Arsenic flux through point-defect pairs: keep the supersaturation inside the gradient

Model and conventions

The five-stream model follows substitutional dopant A, interstitials I, vacancies V and the pairs AI and AV. X stands for I or V. Substitutional A is immobile, so dopant moves as pairs. Pairing and its reverse exchange dopant between A and AX and cancel in the total dopant balance. For dilute pairs that total is C_A, hence

∂C_A/∂t = −∇·J_A, with J_A = J_AI + J_AV.

Arsenic is treated as a fully ionised donor A⁺. The premises are Boltzmann statistics, uniform temperature, uniform intrinsic density ni, and fast pairing and charging. Define

χ = n/ni,
s_X = C_X⁰/C_X⁰*,

where C_X⁰ is the concentration of the neutral defect and C_X⁰* its uniform equilibrium value. Since n = ni exp(qψ/kT), with ψ the electrostatic potential, ∇ln χ = (q/kT)∇ψ.

A defect of charge j (in units of q) forms a pair of charge z = j + 1:

A⁺ + Xʲ ⇌ (AX)ᶻ.

With the Einstein relation, a pair of diffusivity d_Xj has the flux

(1) J_z = −d_Xj [∇C_z + z C_z ∇ln χ].

Fast charging gives C_Xʲ ∝ C_X⁰ χ⁻ʲ, and fast pairing gives C_z ∝ C_A C_Xʲ. Together,

(2) C_z = k_Xj C_A s_X χ⁻ʲ,

where k_Xj is uniform at fixed temperature. The effective diffusivity is

D*_AX(χ) = Σ_j d_Xj k_Xj χ⁻ʲ.

The setting

An arsenic box at 1000 °C has C_A = 5 × 10¹⁹ cm⁻³ from the surface, x = 0, to x = L = 100 nm. Positive flux points into the depth. The following parameters belong to a model system:

- The assumed intrinsic density is ni = 10¹⁹ cm⁻³.
- The interstitial ratio s_I is assumed to rise linearly from 1 at the surface to 5 at x = L.
- I–V recombination is assumed to be in local equilibrium, so s_V = 1/s_I.
- Defects with j = 0 and j = −1 are retained, so D*_AX = D_X⁰ + D_X⁻ χ. The assumed values are D_I⁰ = 4 × 10⁻¹⁶, D_I⁻ = 4 × 10⁻¹⁶, D_V⁰ = 4 × 10⁻¹⁶ and D_V⁻ = 6 × 10⁻¹⁶ cm²/s.

How much arsenic crosses mid-depth, x = L/2?

Wrong attempt (this derivation and its answer are wrong)

Insert (2) into the gradient in (1) and take the defect factor out in front:

(3) ∇C_z = k_Xj s_X ∇(C_A χ⁻ʲ).   [wrong]

Expanding the right side gives

∇C_z = k_Xj s_X χ⁻ʲ [∇C_A − j C_A ∇ln χ].   [wrong]

The drift term in (1) adds (j + 1) C_A ∇ln χ inside the bracket. Summing over charge states and defects gives

(4) J_A = −Σ_X D*_AX s_X [∇C_A + C_A ∇ln χ].   [wrong]

Inside the box C_A is uniform. Neutrality then makes χ uniform, and both terms vanish. The wrong answer is J_A = 0: no arsenic crosses mid-depth.

The symptom

Look at the AI stream alone. In the plateau C_A and χ are uniform, so by (2) the concentration of every AI charge state is proportional to s_I. It is 5 times as large at x = L as at the surface. There is no field, because ∇ln χ = 0. Equation (1) therefore demands a nonzero flux −d_Ij ∇C_z for each mobile AI state. The attempt gives zero for each of them. A concentration gradient without a field and without a flux contradicts the starting equation.

The faulty line

The fault is line (3). It treats s_X as a constant, although s_X varies with position. The product rule requires the further term

k_Xj C_A χ⁻ʲ ∇s_X.

If s_X is uniform this term is zero, so a check with uniform defects cannot reveal the slip.

Mended derivation

Keep the whole product under the gradient:

∇C_z = k_Xj χ⁻ʲ [∇(C_A s_X) − j C_A s_X ∇ln χ].

The drift term is

z C_z ∇ln χ = k_Xj χ⁻ʲ (j + 1) C_A s_X ∇ln χ.

In the sum the terms with j cancel, leaving one ∇ln χ for every charge state:

J_z = −d_Xj k_Xj χ⁻ʲ [∇(C_A s_X) + C_A s_X ∇ln χ].

Summation over j and X gives the pair-diffusion flux:

(5) J_A = −Σ_X D*_AX(χ) [∇(C_A s_X) + C_A s_X ∇ln χ].

For an acceptor A⁻ the pair charge is j − 1. With χ = p/ni and np = ni², the same steps give (5) again, now with D*_AX = Σ_j d_Xj k_Xj χʲ.

The field term follows from neutrality. With dopant and carriers as the charges that count, n − p = C_A and np = ni², so

n = [C_A + √(C_A² + 4ni²)]/2,
∇ln χ = ∇C_A/√(C_A² + 4ni²).

Define the field factor

h = 1 + C_A/√(C_A² + 4ni²).

Then (5) becomes

(6) J_A = −h (Σ_X D*_AX s_X) ∇C_A − C_A Σ_X D*_AX ∇s_X.

For s_X = 1 this is the Fair model, J_A = −h (D*_AI + D*_AV) ∇C_A. Other uniform values of s_X weight the two diffusivities.

The wrong flux (4) equals the first term of (6). Its coefficient is positive, so (4) can never drive dopant up its own concentration gradient. The missing second term can.

Size of the error in the box

At mid-depth the formulas give:

χ = 5.19
h = 1.93
D*_AI = 2.48 × 10⁻¹⁵ cm²/s
D*_AV = 3.52 × 10⁻¹⁵ cm²/s
s_I = 3.00, s_V = 0.333
ds_I/dx = 0.0400 nm⁻¹
ds_V/dx = −(ds_I/dx)/s_I² = −0.00444 nm⁻¹

In the plateau the first term of (6) is zero. The second gives these fluxes:

AI stream: −4.95 × 10¹⁰ cm⁻² s⁻¹
AV stream: 7.81 × 10⁹ cm⁻² s⁻¹
Sum: −4.17 × 10¹⁰ cm⁻² s⁻¹
Wrong attempt: 0

The AI stream outweighs the opposing AV stream, and arsenic moves towards the surface. The attempt misses the entire flux. If this initial flux were held for 600 s and no arsenic left through the surface, the upper half of the box would gain 10.0 % of its initial dose.

Now let the surface side be richer, with the same C_A at mid-depth and an assumed local decay length ℓ = C_A/|dC_A/dx| = 400 nm. The s_X profiles stay as before. Then:

Wrong flux (4): 2.07 × 10¹⁰ cm⁻² s⁻¹, into the depth
Correct flux (5): −2.10 × 10¹⁰ cm⁻² s⁻¹, towards the surface

The slip now reverses the sign. The correct flux runs uphill, from lower to higher arsenic concentration. Setting (6) to zero gives the limiting decay length

ℓ₀ = h (Σ_X D*_AX s_X)/(Σ_X D*_AX ds_X/dx) = 199 nm.

At mid-depth in this model, every surface-rich slope with ℓ > ℓ₀ has uphill diffusion. In each case the error of the wrong flux is the lost term C_A Σ_X D*_AX ∇s_X.

Arsenic flux at mid-depth, J_A, is plotted against the local decay length ℓ of a surface-rich profile, with C_A = 5 × 10¹⁹ cm⁻³ at that point and s_I rising from 1 to 5 across the box as before. The correct flux (5) falls through zero at ℓ₀ = 199 nm and is uphill beyond it, whereas the wrong flux (4) stays positive. The vertical gap between the curves is the lost term, which is the same at every ℓ.

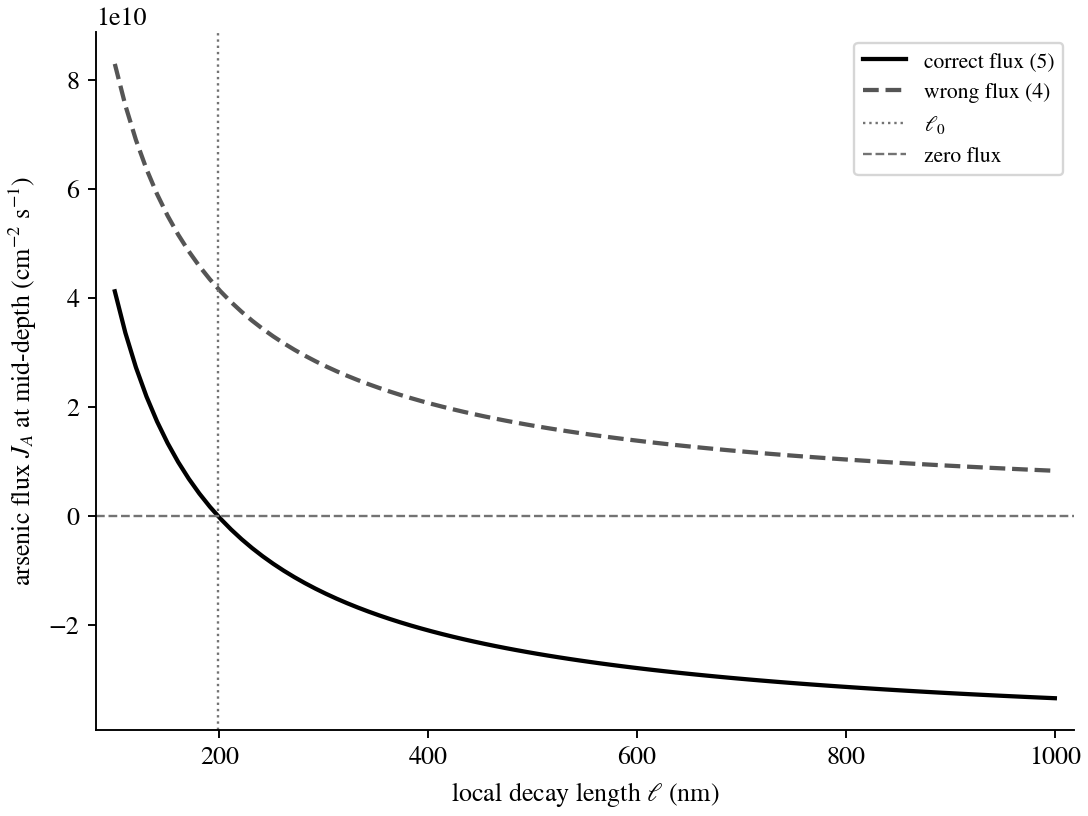

